# Van Vleck–Mulliken valence-state energies

## Statement

Let an atom have singly and doubly occupied valence orbitals, and let the spins in its singly occupied orbitals be random relative to one another. Its energy is then

$$E_{\rm val}=\sum_a n_a h_a+\sum_{n_a=2}J_{aa}+\sum_{a<b}n_a n_b\left(J_{ab}-\tfrac12K_{ab}\right), \tag{1}$$

where $n_a$ is the occupation of orbital $a$. Expressed through the spectroscopic terms of the same configuration, the energies for three occupations of the orbitals $s,x,y,z$ are

$$E(s\,x\,y\,z)=\tfrac5{16}E({}^5S)+\tfrac3{16}E({}^3S)+\tfrac38E({}^3D)+\tfrac18E({}^1D), \tag{2}$$

$$E(s^2x\,y\,z)=\tfrac12E({}^4S)+\tfrac12E({}^2D), \tag{3}$$

$$E(s^2x^2y\,z)=\tfrac34E({}^3P)+\tfrac14E({}^1D). \tag{4}$$

The terms in (2) belong to $sp^3$, those in (3) to $s^2p^3$, and those in (4) to $s^2p^4$. For a trivalent atom with the ground term ${}^4S$, such as N or P in the configuration $s^2p^3$, the promotion energy to the valence state is

$$W\equiv E(s^2xyz)-E({}^4S)=\tfrac12\left[E({}^2D)-E({}^4S)\right]=\tfrac32K_{xy}. \tag{5}$$

## Premises and conventions

1. The Hamiltonian $H$ of the atom is spin-free and rotationally invariant. It contains one-electron terms and the Coulomb repulsion of the electrons.
2. The orbitals $s,x,y,z$ are real and orthonormal. The three $p$ orbitals share one radial function, and the same orbitals serve for all terms of a configuration. The closed core enters through the one-electron energies $h_a$.
3. Each term energy is the energy of that term within its one configuration; mixing of configurations is left out.
4. The Coulomb and exchange integrals are
$$J_{ab}=\iint a(1)^2\,\frac{e^2}{4\pi\varepsilon_0r_{12}}\,b(2)^2\,dV_1dV_2,$$
$$K_{ab}=\iint a(1)b(1)\,\frac{e^2}{4\pi\varepsilon_0r_{12}}\,a(2)b(2)\,dV_1dV_2 .$$
5. In the molecule, each singly occupied orbital $a$ of the atom is coupled to a singlet with a singly occupied orbital $a'$ outside the atom. All these orbitals are orthonormal. The valence-state energy is the expectation value of $H$, acting in the orbitals of the atom, for this paired state.

A quarter-turn about a coordinate axis interchanges two $p$ orbitals up to sign. Hence $J_{xy}=J_{yz}=J_{zx}\equiv J$ and $K_{xy}=K_{yz}=K_{zx}\equiv K$. Likewise, $J_{sx}=J_{sy}=J_{sz}\equiv J_{sp}$ and $K_{sx}=K_{sy}=K_{sz}\equiv K_{sp}$.

## Proof

### Step 1. Pairing makes the atomic spins random

The spin function of one bond pair is

$$\frac{1}{\sqrt2}\left(\alpha_a\beta_{a'}-\beta_a\alpha_{a'}\right).$$

For $n$ bonds, the product of such functions expands into $2^n$ arrangements, each with a coefficient of magnitude $2^{-n/2}$. Each arrangement corresponds to one Slater determinant, with the orbitals written in a fixed order.

The operator $H$ acts on the atom's orbitals and leaves the outside spins unchanged. Two determinants can therefore be connected by $H$ if their outside spins agree. Since every atomic spin is opposite to its partner, their atomic spins then agree too, and the determinants are identical. All cross terms vanish, leaving

$$E_{\rm val}=\frac1{2^n}\sum_{\sigma}\langle D_\sigma|H|D_\sigma\rangle. \tag{6}$$

The sum runs over the $2^n$ atomic determinants $D_\sigma$ with the prescribed orbital occupation. This is the precise meaning of random relative spins.

### Step 2. Energy of a pair of orbitals

By the Slater–Condon rules, two electrons in different orbitals $a$ and $b$ contribute $J_{ab}-K_{ab}$ if their spins are parallel and $J_{ab}$ if they are antiparallel.

- If both orbitals are singly occupied, two of the four spin arrangements are parallel. The average in (6) is
$$\tfrac12(J_{ab}-K_{ab})+\tfrac12J_{ab}=J_{ab}-\tfrac12K_{ab}.$$
- If $a$ is doubly and $b$ singly occupied, one electron of $a$ is parallel to that of $b$ and one is antiparallel. The energy is $2J_{ab}-K_{ab}$.
- If both are doubly occupied, there are four electron pairs, two of them parallel. The energy is $4J_{ab}-2K_{ab}$.

All three results equal $n_an_b(J_{ab}-K_{ab}/2)$. Two electrons in the same orbital have opposite spins and contribute $J_{aa}$. Adding the one-electron energies gives (1).

### Step 3. From determinants to terms

Let $V$ be the space spanned by the $2^n$ determinants in (6). Equation (6) is the trace of $H$ over $V$, divided by $2^n$. A trace does not depend on the orthonormal basis, so a basis of definite total spin may be used.

The number of independent multiplets of spin $S$ formed by $n$ spins is the number of arrangements with $M_S=S$ minus the number with $M_S=S+1$:

$$f(n,S)=\binom{n}{n/2-S}-\binom{n}{n/2-S-1}, \tag{7}$$

with the second binomial coefficient equal to zero for $S=n/2$. This gives

| $n$ | multiplets in $V$ | number of states |
|---|---|---|
| 2 | one triplet, one singlet | $3+1=4$ |
| 3 | one quartet, two doublets | $4+2\cdot2=8$ |
| 4 | one quintet, three triplets, two singlets | $5+3\cdot3+2\cdot1=2^4$ |

The terms allowed by the Pauli principle are

- $p^3$: ${}^4S,{}^2D,{}^2P$;
- $p^4$: ${}^3P,{}^1D,{}^1S$;
- $sp^3$: ${}^5S,{}^3S,{}^3D,{}^1D,{}^3P,{}^1P$.

The last list follows by coupling an $s$ electron, with spin $\tfrac12$ and no orbital angular momentum, to each term of $p^3$. A filled $s^2$ shell adds neither spin nor orbital angular momentum.

Each combination of $L$ and $S$ occurs once in its configuration. Because $H$ commutes with the total orbital and spin angular momenta, it acts within the configuration as the number $E({}^{2S+1}L)$ on each term. It remains to find which terms occur in $V$.

### Step 4. Three half-turns select the terms

Let $R_x,R_y,R_z$ rotate the spatial functions by a half-turn about the coordinate axes, leaving the spins alone. $R_z$ reverses the signs of the orbitals $x$ and $y$, and the other two rotations act correspondingly. The signs acquired under $(R_x,R_y,R_z)$ by the components of a term follow from $L$:

- $L=0$: one component with signs $(+,+,+)$.
- $L=1$: three components, behaving as those of a vector, with signs $(+,-,-)$, $(-,+,-)$ and $(-,-,+)$.
- $L=2$: five components, behaving as traceless quadratic forms. The two diagonal forms have signs $(+,+,+)$; the forms $yz$, $zx$ and $xy$ have the three sign patterns of the vector.

Projection onto a term commutes with rotations. A state therefore has no part in a term that lacks its sign pattern.

**Occupation $s^2xyz$.** Each half-turn reverses two singly occupied orbitals, so every state in $V$ has the pattern $(+,+,+)$. The quartet is ${}^4S$, the sole quartet of $p^3$. The doublets cannot contain ${}^2P$, which lacks this pattern, so both belong to ${}^2D$. There are four quartet states and four doublet states among eight. Their weights are $\tfrac12$ and $\tfrac12$, which proves (3).

**Occupation $sxyz$.** The $s$ orbital is unchanged by rotations, so the pattern is again $(+,+,+)$, and ${}^3P$ and ${}^1P$ are excluded. The quintet is ${}^5S$. For each $M_S$, the triplets of $V$ span three dimensions. The available functions with the required pattern are one from ${}^3S$ and two from ${}^3D$, also three in number. Thus $V$ contains one ${}^3S$ multiplet and two ${}^3D$ multiplets. Both singlets belong to ${}^1D$. The numbers of states are

$$5\ \text{in }{}^5S,\qquad 3\ \text{in }{}^3S,\qquad 6\ \text{in }{}^3D,\qquad 2\ \text{in }{}^1D .$$

Division by $2^4$ proves (2).

**Occupation $s^2x^2yz$.** The doubly occupied orbital $x$ contributes no sign. The signs of $y$ and $z$ give the pattern $(+,-,-)$. The triplet is ${}^3P$, the sole triplet of $p^4$. The singlet cannot be ${}^1S$, whose pattern is $(+,+,+)$, so it is ${}^1D$. Three triplet states and one singlet state among four prove (4).

### Step 5. Term energies in exchange integrals

The same terms can be written through $K$ and $K_{sp}$, which links (2)–(4) to (1). Consider the determinants in $V$ with a fixed orbital order. For singly occupied orbitals $a$ and $b$, the exchange contribution is $-K_{ab}$ on the diagonal when the spins are parallel. It is also $-K_{ab}$ between two determinants that differ by interchange of antiparallel spins in $a$ and $b$. Both cases are reproduced by

$$H_V=C-\sum_{a<b}K_{ab}P_{ab},\qquad P_{ab}=\tfrac12+2\,\mathbf s_a\cdot\mathbf s_b. \tag{8}$$

Here $P_{ab}$ interchanges the two spins, the spin operators are in units of $\hbar$, and the sum covers singly occupied orbitals. The constant $C$ contains all spin-independent contributions for the occupation considered.

For the three $p$ electrons with total spin $S_p$,

$$\sum_{p\text{ pairs}}P_{ab}=\tfrac32+\left[S_p(S_p+1)-3\cdot\tfrac34\right]=S_p(S_p+1)-\tfrac34. \tag{9}$$

This equals 3 for $S_p=\tfrac32$ and 0 for $S_p=\tfrac12$. For $s^2xyz$ it follows that

$$E({}^4S)=C-3K,\qquad E({}^2D)=C. \tag{10}$$

Their mean is $C-\tfrac32K$, in agreement with three pairs at $-\tfrac12K$ each. Subtracting $E({}^4S)$ gives

$$W=\left(C-\tfrac32K\right)-(C-3K)=\tfrac32K=\tfrac12\left[E({}^2D)-E({}^4S)\right],$$

which proves (5).

For $sxyz$, the three pairs containing the $s$ electron give

$$\sum_{p}P_{sp}=\tfrac32+2\,\mathbf s_s\cdot\mathbf S_p=\tfrac34+S(S+1)-S_p(S_p+1). \tag{11}$$

The $S$ terms arise from the ${}^4S$ parent with $S_p=\tfrac32$, and the $D$ terms from the ${}^2D$ parent with $S_p=\tfrac12$. Equations (8), (9) and (11) yield

| Term of $sp^3$ | $E-C$ | weight in $sxyz$ |
|---|---|---|
| ${}^5S$ | $-3K-3K_{sp}$ | $5/16$ |
| ${}^3S$ | $-3K+K_{sp}$ | $3/16$ |
| ${}^3D$ | $-2K_{sp}$ | $3/8$ |
| ${}^1D$ | $0$ | $1/8$ |

The weighted coefficient of $K$ is $-3(\tfrac5{16}+\tfrac3{16})=-\tfrac32$. That of $K_{sp}$ is $-3\cdot\tfrac5{16}+\tfrac3{16}-2\cdot\tfrac38=-\tfrac32$. The sum $-\tfrac32K-\tfrac32K_{sp}$ is the exchange energy that (1) assigns to three $p$–$p$ pairs and three $s$–$p$ pairs.

$K_{sp}/K$ is varied from 0 to 2 in the plot, which shows the term energies of $sp^3$ and the valence-state energy of $sxyz$, all measured from $C$ in units of $K$. The valence state lies between ${}^5S$ and ${}^1D$ throughout. The terms ${}^3S$ and ${}^3D$ change their order at $K_{sp}=K$, whereas the valence-state energy, as a fixed weighted mean, falls along a single straight line.

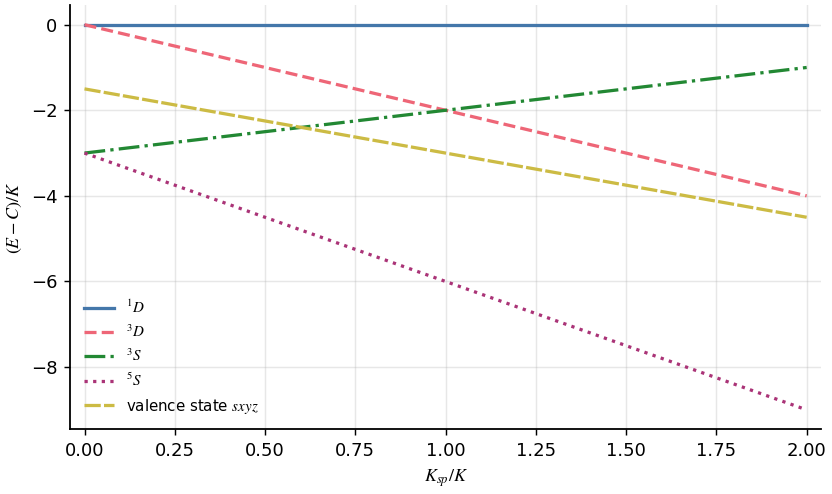

For $s^2x^2yz$, the interchange $P_{yz}$ is $+1$ in the triplet and $-1$ in the singlet. Thus $E({}^3P)=C-K$ and $E({}^1D)=C+K$, and

$$\tfrac34(C-K)+\tfrac14(C+K)=C-\tfrac12K,$$

again as required by (1). $\blacksquare$

## Numerical illustration: trivalent N and P

Take two model atoms with the configuration $s^2p^3$, one representing N and the other P. Their separations $\Delta=E({}^2D)-E({}^4S)$ are assumed to be 2.4 eV and 1.4 eV, respectively. The energies below are results of these models. The zero of energy for each atom is its own ${}^4S$ term.

Equation (10) gives $K=\Delta/3$, and (5) gives $W=\Delta/2$:

| Quantity | N model | P model |
|---|---|---|
| assumed $\Delta$ / eV | 2.4 | 1.4 |
| exchange integral $K$ / eV | 0.800 | 0.467 |
| valence-state energy $W$ / eV | 1.20 | 0.700 |

The average over spin arrangements gives the same energies. Of the eight determinants, the two with all spins parallel lie at zero. Each of the other six has one parallel pair instead of three, and so lies at $K+K$, which is 1.60 eV for the N model and 0.933 eV for the P model. Hence

$$W=\frac68\,(K+K)=\frac32K .$$

Preparing the model atoms for three electron-pair bonds from $s^2xyz$ therefore requires 1.20 eV for N and 0.700 eV for P.